# Cavity ring-down time and minimum detectable absorption

Cavity ring-down spectroscopy obtains the absorption of a gas, such as a process gas leaving a nozzle, from the rate at which light dies away between two mirrors.

## Premises and notation

Two identical mirrors face each other at a spacing $L$. Each reflects a fraction $R$ of the incident power, with $0<R<1$. A uniform gas sample occupies a length $d\le L$ of the axis between them. A laser fills this cavity with light and is switched off at $t=0$. A detector behind one mirror then records a signal $P(t)$ that is proportional to the power leaking out and has zero offset. The following premises hold throughout.

- The sample obeys the Beer–Lambert law: one pass multiplies the power by $e^{-\alpha d}$. The absorption coefficient $\alpha$ may depend on frequency, but is independent of intensity and time.
- The cavity has no losses other than those of the mirrors and the sample, and $R$ is the same at all frequencies used.
- The refractive index is taken as 1 at all frequencies, so light travels at the vacuum speed $c$.
- The light occupies a single transverse mode.

The ring-down time $\tau$ is the time in which the power falls by a factor $e$, and $k=1/\tau$ is the decay rate. The symbols $\tau_0$ and $k_0$ refer to the empty cavity, $\alpha=0$. Frequencies $\nu$ are ordinary frequencies, wavenumbers are $\tilde\nu=\nu/c$, and spectral widths are full widths at half maximum unless stated otherwise.

## Problem 1. The ring-down time

Find the decay time for light that sees one value of $\alpha$. Then express it through the mirror loss $1-R$ and bound the error of doing so.

**Solution.** A round trip takes the time $t_r=2L/c$. It contains two reflections and two passes through the sample, so it multiplies the power by $R^2e^{-2\alpha d}$. With the logarithmic mirror loss $\Lambda=-\ln R$,

$$P(t+t_r)=e^{-2(\Lambda+\alpha d)}\,P(t).\tag{1}$$

After $n$ round trips the elapsed time is $t=2nL/c$, and the power has fallen by the factor

$$e^{-2n(\Lambda+\alpha d)}=\exp\left[-\frac{c(\Lambda+\alpha d)}{L}\,t\right].$$

Comparison with $e^{-t/\tau}$ gives

$$\tau=\frac{L}{c\,(\Lambda+\alpha d)},\qquad \tau_0=\frac{L}{c\,\Lambda}.\tag{2}$$

The ring-down time is thus the time of one pass, $L/c$, divided by the logarithmic loss of one pass. The spacing $L$ sets the time, while the sample length $d$ sets the absorption loss.

To bring in $1-R$, write $\Lambda=\int_R^1 dx/x$. The integrand lies between 1 and $1/R$, so

$$1-R<\Lambda<\frac{1-R}{R}.$$

Replacing $\Lambda$ by $1-R$ therefore lowers it by a fraction smaller than $1-R$. For $1-R\ll1$,

$$\tau\approx\frac{L}{c\,[(1-R)+\alpha d]}.\tag{3}$$

For a gas that fills the cavity, set $d=L$.

## Problem 2. Absorption from two decay times

Obtain $\alpha$ from $\tau$ and $\tau_0$, and show that the result does not depend on the source intensity. Find the length of a single-pass gas cell that gives the same fractional response to a weak absorption.

**Solution.** By Eq. (2) the mirror rate and the absorption rate add:

$$\frac1\tau=\frac1{\tau_0}+\frac{cd}{L}\,\alpha .$$

Solving for $\alpha$,

$$\alpha=\frac{L}{cd}\left(\frac1\tau-\frac1{\tau_0}\right).\tag{4}$$

The reflectivity has dropped out, provided that it is the same in both measurements. For $d=L$ the prefactor becomes $1/c$. Using that prefactor for a partly filled cavity gives $\alpha d/L$, the absorption coefficient averaged over the whole spacing.

Now take two times $t_1<t_2$ separated by a whole number of round trips. Equation (1) gives

$$\tau=\frac{t_2-t_1}{\ln[P(t_1)/P(t_2)]}.$$

A change of laser power, coupling efficiency or detector gain from one decay to the next multiplies both signals by the same factor, which cancels. Hence $\tau$, and with it $\alpha$, is independent of the source intensity under the stated premises.

A single-pass cell of length $\ell$ lowers the power by the fraction $1-e^{-\alpha\ell}$, which is $\alpha\ell$ to first order. The cavity responds with a fractional shortening of its decay time,

$$\frac{\tau_0-\tau}{\tau_0}=\frac{\alpha d}{\Lambda+\alpha d},$$

which is $\alpha d/\Lambda$ to first order, that is, for $\alpha d\ll\Lambda$. Equating the two responses defines the effective path

$$\ell_{\rm eff}=\frac d\Lambda=c\tau_0\,\frac dL\approx\frac{d}{1-R}.\tag{5}$$

In one empty-cavity decay time the light travels the distance $c\tau_0$, and the fraction $d/L$ of that distance lies in the sample. A filled cavity has $\ell_{\rm eff}\approx L/(1-R)$.

If the gas is not uniform, the transmission factors of successive slices multiply. The product $\alpha d$ is then replaced by $\int_0^L\alpha(z)\,dz$, with $z$ measured along the axis, so the decay time measures this integral.

## Problem 3. The modes of the cavity

Find the frequencies at which the cavity rings, the spectral width of each mode, and the mirror travel needed to bring a mode to any chosen frequency.

**Solution.** Let $E(t)$ be the complex field at the detector, with $P\propto|E|^2$. Field amplitudes change by the square roots of the power factors, so one round trip multiplies the field by $Re^{-\alpha d}$. A frequency-independent round-trip phase would shift all modes equally, and we set it to zero. Then

$$E(t+t_r)=e^{-(\Lambda+\alpha d)}E(t).$$

Insert the trial field $E(t)=E_q\exp(-2\pi i\nu_q t-t/2\tau)$. The magnitudes agree when $t_r/2\tau=\Lambda+\alpha d$, which is Eq. (2) again. The phases agree when $\nu_qt_r$ is an integer $q$. The mode frequencies and their spacing, the free spectral range, are therefore

$$\nu_q=q\,\Delta\nu_F,\qquad \Delta\nu_F=\frac{c}{2L}.\tag{6}$$

For one mode, $|E|^2=|E_q|^2e^{-t/\tau}$ is a single exponential at all $t\ge0$, including the times between whole round trips.

The spectrum of the decaying field is the squared magnitude of its Fourier transform:

$$\left|\int_0^\infty E(t)\,e^{2\pi i\nu t}\,dt\right|^2=\frac{|E_q|^2}{4\pi^2(\nu-\nu_q)^2+1/(4\tau^2)}.$$

It falls to half its peak at $|\nu-\nu_q|=1/(4\pi\tau)$, so the mode width is $1/(2\pi\tau)$. We assume that $\alpha$ is constant across this width. Each mode then samples the absorption at its own frequency, $\alpha_q=\alpha(\nu_q)$, and its power decays at the rate

$$\gamma_q=k_0+\frac{cd}{L}\,\alpha_q.\tag{7}$$

In terms of the wavelength $\lambda=c/\nu$, the resonance condition reads $L=q\lambda/2$. A mirror travel of $\lambda/2$ therefore suffices to bring some mode to any chosen frequency.

## Problem 4. When is the decay a single exponential?

Let the source excite the modes that lie within its band, with initial signals $P_q>0$. Find the condition for a single exponential, and find what Eq. (4) returns when the condition is not met.

**Solution.** The squared magnitude of the summed field contains one term for each mode, together with cross terms that beat at multiples of $\Delta\nu_F$. By Eqs. (2) and (6), $\Delta\nu_F\tau=1/[2(\Lambda+\alpha d)]$, so the beats are fast compared with the decay when the loss per pass is small. We assume a detector that filters out the beats and follows the decays. It records

$$P(t)=\sum_qP_q\,e^{-\gamma_qt}.$$

Define the instantaneous decay rate $K(t)=-d\ln P/dt$. A single exponential is a signal with constant $K$. Differentiation gives

$$K(t)=\sum_qw_q\gamma_q,\qquad w_q(t)=\frac{P_qe^{-\gamma_qt}}{P(t)},$$

where the weights $w_q$ are positive and sum to 1. Putting $K$ in place of $1/\tau$ in Eq. (4), and using Eq. (7), gives the apparent absorption coefficient

$$\alpha_{\rm app}(t)=\sum_qw_q(t)\,\alpha_q.\tag{8}$$

The weights change with time as $dw_q/dt=(K-\gamma_q)w_q$. Therefore

$$\frac{dK}{dt}=K^2-\sum_qw_q\gamma_q^2=-\sum_qw_q(\gamma_q-K)^2.\tag{9}$$

The last sum has no negative terms, and it vanishes when every $\gamma_q$ equals $K$ and in no other case. **The decay is a single exponential if and only if all excited modes see the same absorption.** Otherwise $K$ falls with time, because the strongly absorbed modes die first. The apparent absorption then depends on which part of the record is evaluated.

Exciting one mode meets the condition. A source much narrower than the line approaches it, as can be shown for a Gaussian line of centre $\nu_c$, peak $\alpha_p$ and width $\Delta\nu_D$:

$$\alpha(\nu)=\alpha_p\exp\left[-4\ln2\,\frac{(\nu-\nu_c)^2}{\Delta\nu_D^2}\right].\tag{10}$$

Let the excited modes lie in a band of total extent $B$ centred on the line, so that $|\nu_q-\nu_c|\le B/2$. The inequality $e^{-x}\ge1-x$ bounds each $\alpha_q$, and hence their weighted mean:

$$\alpha_p\left[1-\ln2\left(\frac{B}{\Delta\nu_D}\right)^2\right]\le\alpha_{\rm app}(t)\le\alpha_p .$$

As $B/\Delta\nu_D\to0$, the apparent absorption tends to the constant $\alpha_p$ at all times.

## Problem 5. The precision of one decay time

A single-exponential signal $Ae^{-kt}$ is sampled at the times $t_i=i\,\Delta t$, with $i=0,1,2,\dots$ Each sample carries independent additive noise of zero mean and standard deviation $\sigma$. Both $A$ and $k$ are fitted by least squares. Find the relative standard deviation $\varepsilon$ of the fitted $\tau$. Assume $k\,\Delta t\ll1$, a record much longer than $\tau$, and noise small enough for the fit to be linearised.

**Solution.** For linearised least squares with independent errors of equal variance, the covariance matrix of the parameters is $\sigma^2(J^{\mathsf T}J)^{-1}$. Row $i$ of the matrix $J$ holds the derivatives of the signal with respect to $A$ and $k$, which are $e^{-kt_i}$ and $-At_ie^{-kt_i}$.

Under the stated assumptions, each sum over samples becomes $1/\Delta t$ times an integral from 0 to infinity. The three integrals needed are

$$\int_0^\infty e^{-2kt}dt=\frac1{2k},\quad\int_0^\infty te^{-2kt}dt=\frac1{4k^2},\quad\int_0^\infty t^2e^{-2kt}dt=\frac1{4k^3}.$$

They give

$$J^{\mathsf T}J=\frac1{\Delta t}\begin{pmatrix}\dfrac1{2k}&-\dfrac{A}{4k^2}\\ -\dfrac{A}{4k^2}&\dfrac{A^2}{4k^3}\end{pmatrix},$$

whose determinant is $A^2/(16k^4\Delta t^2)$. The variance of $k$ is $\sigma^2$ times the lower right element of the inverse:

$$\operatorname{var}k=\sigma^2\,\frac{1}{2k\,\Delta t}\,\frac{16k^4\Delta t^2}{A^2}=\frac{8\sigma^2k^3\Delta t}{A^2}.$$

Since $\tau=1/k$, small relative errors in $\tau$ and $k$ have equal magnitude. Thus

$$\varepsilon=\frac\sigma A\sqrt{\frac{8\,\Delta t}{\tau}}.\tag{11}$$

The source intensity, which cancels from the value of $\tau$, enters its precision through $A$. At fixed detector noise, doubling the initial signal halves $\varepsilon$.

## Problem 6. The minimum detectable absorption

Let $\delta\tau$ be the smallest shortening of the decay time that can be resolved. Find the corresponding absorption coefficient. Evaluate it for the noise of Problem 5, and find how stable the mirror loss has to be.

**Solution.** Put $\tau=\tau_0-\delta\tau$ in Eq. (4) and use $L/(c\tau_0)=\Lambda$:

$$\alpha_{\min}=\frac{L}{cd}\,\frac{\delta\tau}{\tau_0(\tau_0-\delta\tau)}=\frac\Lambda d\,\frac{\delta\tau}{\tau_0-\delta\tau}.$$

For $\delta\tau\ll\tau_0$, and in the second step for $1-R\ll1$, this becomes

$$\boxed{\alpha_{\min}\approx\frac\Lambda d\,\frac{\delta\tau}{\tau_0}\approx\frac{1-R}{d}\,\frac{\delta\tau}{\tau_0}}\tag{12}$$

By Eq. (5), the limit is the relative timing resolution divided by the effective path. A filled cavity has $\alpha_{\min}\approx[(1-R)/L]\,(\delta\tau/\tau_0)$. With the same mirrors and timing resolution, a sample of length $d$ has a limit higher by the factor $L/d$.

A value for $\delta\tau$ requires a detection criterion. We average $M$ independent decays with the sample and another $M$ without it. We define $\delta\tau$ as one standard deviation of the difference between the two means, in the limit of vanishing absorption. Each mean has the variance $\varepsilon^2\tau_0^2/M$, with $\varepsilon$ evaluated at $\tau_0$. The variances add, so

$$\frac{\delta\tau}{\tau_0}=\varepsilon\sqrt{\frac2M}.\tag{13}$$

Combining Eqs. (11) to (13) with $\tau_0=L/(c\Lambda)$ gives

$$\alpha_{\min}\approx\frac{4\sigma}{A\,d}\sqrt{\frac{c\,\Delta t\,\Lambda^3}{ML}}.\tag{14}$$

With the other quantities fixed, including the detected signal $A$, the limit scales as $\Lambda^{3/2}$. One power of $\Lambda$ comes from the effective path, and the remaining half power from the number of samples within a decay time. A criterion of three standard deviations would triple the limit.

Finally, suppose that the mirror loss changes by $\Delta\Lambda$ between the two measurements. Equation (2) contains the sum $\Lambda+\alpha d$, so Eq. (4) reports a false absorption $\Delta\Lambda/d$. Its magnitude stays below $\alpha_{\min}$ when

$$\frac{|\Delta\Lambda|}{\Lambda}<\frac{\delta\tau}{\tau_0}.$$

Averaging more decays lowers the right side and so tightens this stability requirement.

## Problem 7. A model overtone line of C₂H₂ in a jet

A jet of the process gas C₂H₂, of molecular mass $m$ = 26 amu, fills $d$ = 1 cm of a cavity with $L$ = 50 cm. The jet is steady and crosses the axis at right angles, and the rest of the cavity is empty. The mirrors, the jet and one vibrational overtone line are described by the assumed parameters below. All numerical results that follow belong to this model.

| Assumed parameter | Value |
|---|---|
| Mirror reflectivity $R$ | 0.99995 |
| Line centre $\tilde\nu_c$ | 6500 cm⁻¹ |
| Line strength $S$ | 1.0 × 10⁻²¹ cm |
| Number density $N$ in the jet | 1.0 × 10¹⁴ cm⁻³ |
| Effective temperature $T$ of the motion along the cavity axis | 30 K |

The line strength is defined by $\int\alpha\,d\tilde\nu=NS$ and includes the population of the lower level. Assume pure Doppler broadening, with a Maxwell distribution of zero mean for the velocity $v$ along the cavity axis. Find the width and peak of the line, and compare the line with the mode structure.

**Solution.** The velocity distribution is proportional to $\exp(-mv^2/2k_BT)$, where $k_B$ is the Boltzmann constant. It falls to half its peak at $|v|=\sqrt{2\ln2\,k_BT/m}$. To first order in $v/c$, a molecule absorbs at a frequency shifted by $\nu_cv/c=\tilde\nu_cv$. The line therefore has the Gaussian form of Eq. (10), with

$$\Delta\nu_D=\tilde\nu_c\sqrt{\frac{8\ln2\,k_BT}{m}}.\tag{15}$$

The area under Eq. (10) on the frequency scale is $\alpha_p\Delta\nu_D\sqrt{\pi/(4\ln2)}$. Dividing by $c$ converts it to the wavenumber scale, where it equals $NS$. Hence

$$\alpha_p=2\sqrt{\frac{\ln2}{\pi}}\;\frac{NSc}{\Delta\nu_D}.\tag{16}$$

The width is 150 MHz and the peak absorption coefficient is 1.88 × 10⁻⁵ cm⁻¹. The absorption loss per pass at the line centre is $\alpha_pd$ = 1.88 × 10⁻⁵, against a mirror loss of $\Lambda$ = 5.00 × 10⁻⁵.

Equation (2) gives an empty-cavity decay time of $\tau_0$ = 33.4 µs. The empty-cavity mode width $1/(2\pi\tau_0)$ is 4.77 kHz, which is 3.2 × 10⁻⁵ of the line width. This ratio supports the assumption of Problem 3 that a mode samples the line at one frequency.

The mode spacing is $\Delta\nu_F$ = 300 MHz, which is larger than the line width. If the line centre falls midway between two modes, each of them sees the fraction $\exp[-\ln2\,(\Delta\nu_F/\Delta\nu_D)^2]$ = 0.0626 of the peak. To measure $\alpha_p$, a mode has to be tuned to the line centre, and a mirror travel of $\lambda/2$ = 769 nm suffices for that.

## Problem 8. The jet with a broadband laser

One mode is tuned to the line centre of Problem 7, and the modes are numbered by their offset $j$ from it. Assume that the laser excites the modes with $|j|\le30$, with initial signals that follow a Gaussian of width $\Delta\nu_s$ = 3 GHz centred on the line. What absorption does the decay report?

**Solution.** Write the relative initial signals $g_j$ and the relative absorptions $f_j=\alpha_j/\alpha_p$ as

$$g_j=\exp\left[-4\ln2\left(\frac{j\,\Delta\nu_F}{\Delta\nu_s}\right)^2\right],\qquad f_j=\exp\left[-4\ln2\left(\frac{j\,\Delta\nu_F}{\Delta\nu_D}\right)^2\right].$$

By Eq. (7) the decay rates are $\gamma_j=(1+\eta f_j)/\tau_0$. Here $\eta=\alpha_pd/\Lambda$ = 0.376 is the ratio of peak absorption loss to mirror loss. The common factor $e^{-t/\tau_0}$ cancels from the weights, and Eq. (8) becomes

$$\frac{\alpha_{\rm app}(t)}{\alpha_p}=\frac{\sum_jf_j\,g_j\,e^{-\eta f_jt/\tau_0}}{\sum_jg_j\,e^{-\eta f_jt/\tau_0}}.\tag{17}$$

The central mode carries the fraction 0.0939 of the initial signal. Its nearest neighbours see $f_1$ = 1.5 × 10⁻⁵ of the peak absorption, and the other modes see less. Most of the light therefore misses the line. Evaluating the sums gives:

| Time $t$ | $\alpha_{\rm app}/\alpha_p$ |
|---|---|
| 0 | 0.0939 |
| $\tau_0$ | 0.0664 |
| $2\tau_0$ | 0.0466 |
| $3\tau_0$ | 0.0325 |

The apparent absorption falls with time, as Eq. (9) requires. The initial slope underestimates the peak by a factor of 10.7, and the slope at $3\tau_0$ by a factor of 30.8. A gas density inferred from either slope through Eq. (16) would be too low by the same factor.

A source whose whole band is narrower than $\Delta\nu_F$ contains at most one mode. Tuned together with that mode to the line centre, it gives a single exponential that reports $\alpha_p$.

The absorption reported by the initial slope is compared in the figure with that reported at $\tau_0$ and $3\tau_0$, using Eq. (17) with a variable source width $\Delta\nu_s$ and with $\Delta\nu_D$ = 150 MHz and $\eta$ = 0.376 held fixed. Well below the mode spacing $\Delta\nu_F$ = 0.300 GHz, essentially only the central mode is excited, and all three slopes give $\alpha_p$. As the source widens and feeds modes that miss the line, the curves fall and separate, with the later slopes reporting less absorption.

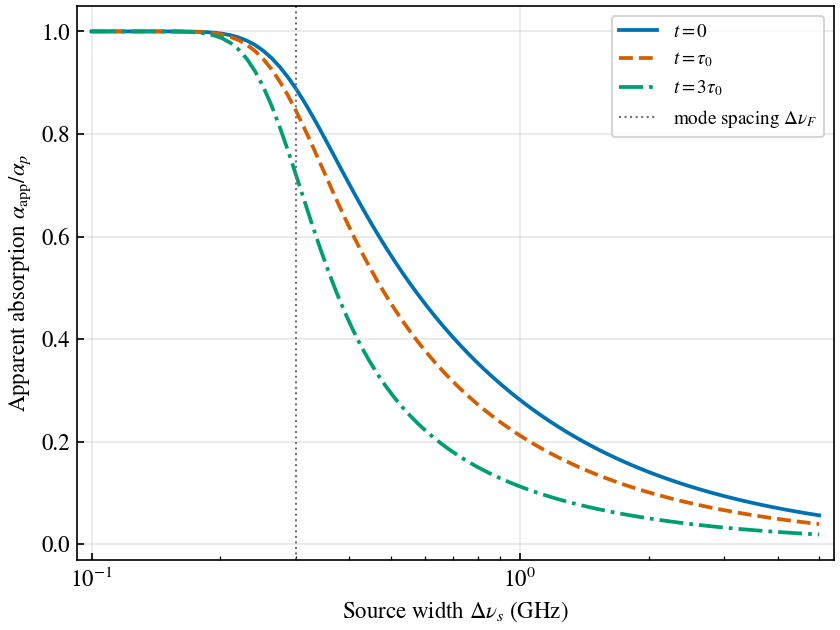

## Problem 9. Ring-down time and detection limit for the jet

Now excite the central mode alone. Assume a relative noise $\sigma/A$ = 0.01, a sampling interval $\Delta t$ = 100 ns, and $M$ = 100 decays each with the jet on and off. Find the ring-down time, the effective path, the minimum detectable absorption and the corresponding density. Then decide whether two weaker model lines can be detected, with assumed strengths of 1.0 × 10⁻²³ cm and 1.0 × 10⁻²⁵ cm. Treat each line separately, with the same centre and width as before.

**Solution.** With the jet on, Eq. (2) gives $\tau$ = 24.2 µs, compared with $\tau_0$ = 33.4 µs. Inserting these two times in Eq. (4) returns $\alpha_p$ = 1.88 × 10⁻⁵ cm⁻¹. The prefactor $1/c$ of a filled cavity would return 3.76 × 10⁻⁷ cm⁻¹, too low by the factor $L/d$ = 50.

In one empty-cavity decay time the light travels $c\tau_0$ = 10.0 km. The part of that path inside the jet is, by Eq. (5), $\ell_{\rm eff}$ = 200 m.

The sampling is dense, with $\Delta t/\tau_0$ = 0.00300, so Eq. (11) applies and gives $\varepsilon$ = 0.00155 for one decay. Equation (13) then gives $\delta\tau/\tau_0$ = 2.19 × 10⁻⁴, or $\delta\tau$ = 7.31 ns. By Eq. (12), the minimum detectable absorption coefficient in the jet is

**$\alpha_{\min}$ = 1.10 × 10⁻⁸ cm⁻¹.**

This corresponds to a loss of 1.10 × 10⁻⁸ per pass, and the mirror loss has to change by less than that amount between the jet-on and jet-off measurements.

Since $\alpha_p$ is proportional to $N$ in Eq. (16), the minimum detectable density is $N_{\min}=N\alpha_{\min}/\alpha_p$. For the line of Problem 7 it is 5.83 × 10¹⁰ cm⁻³, which is a column density $N_{\min}d$ of 5.83 × 10¹⁰ cm⁻².

At the assumed jet density, Eqs. (16) and (2) give the following for the three lines:

| $S$ (cm) | $\alpha_p$ (cm⁻¹) | $\tau_0-\tau$ (ns) | $\alpha_p/\alpha_{\min}$ |
|---|---|---|---|
| 10⁻²¹ | 1.88 × 10⁻⁵ | 9110 | 1720 |
| 10⁻²³ | 1.88 × 10⁻⁷ | 125 | 17.2 |
| 10⁻²⁵ | 1.88 × 10⁻⁹ | 1.25 | 0.172 |

The first two lines shorten the decay by more than $\delta\tau$ and are detected, while the third lies below the limit. Because $\alpha_{\min}$ scales as $M^{-1/2}$ in Eq. (14), reaching the third line takes 3400 decays each with the jet on and off, with a mirror loss stable to within its loss per pass of 1.88 × 10⁻⁹. With the assumed 100 decays, the weakest overtone line that this model detects in the jet has the strength $S\alpha_{\min}/\alpha_p$ = 5.83 × 10⁻²⁵ cm.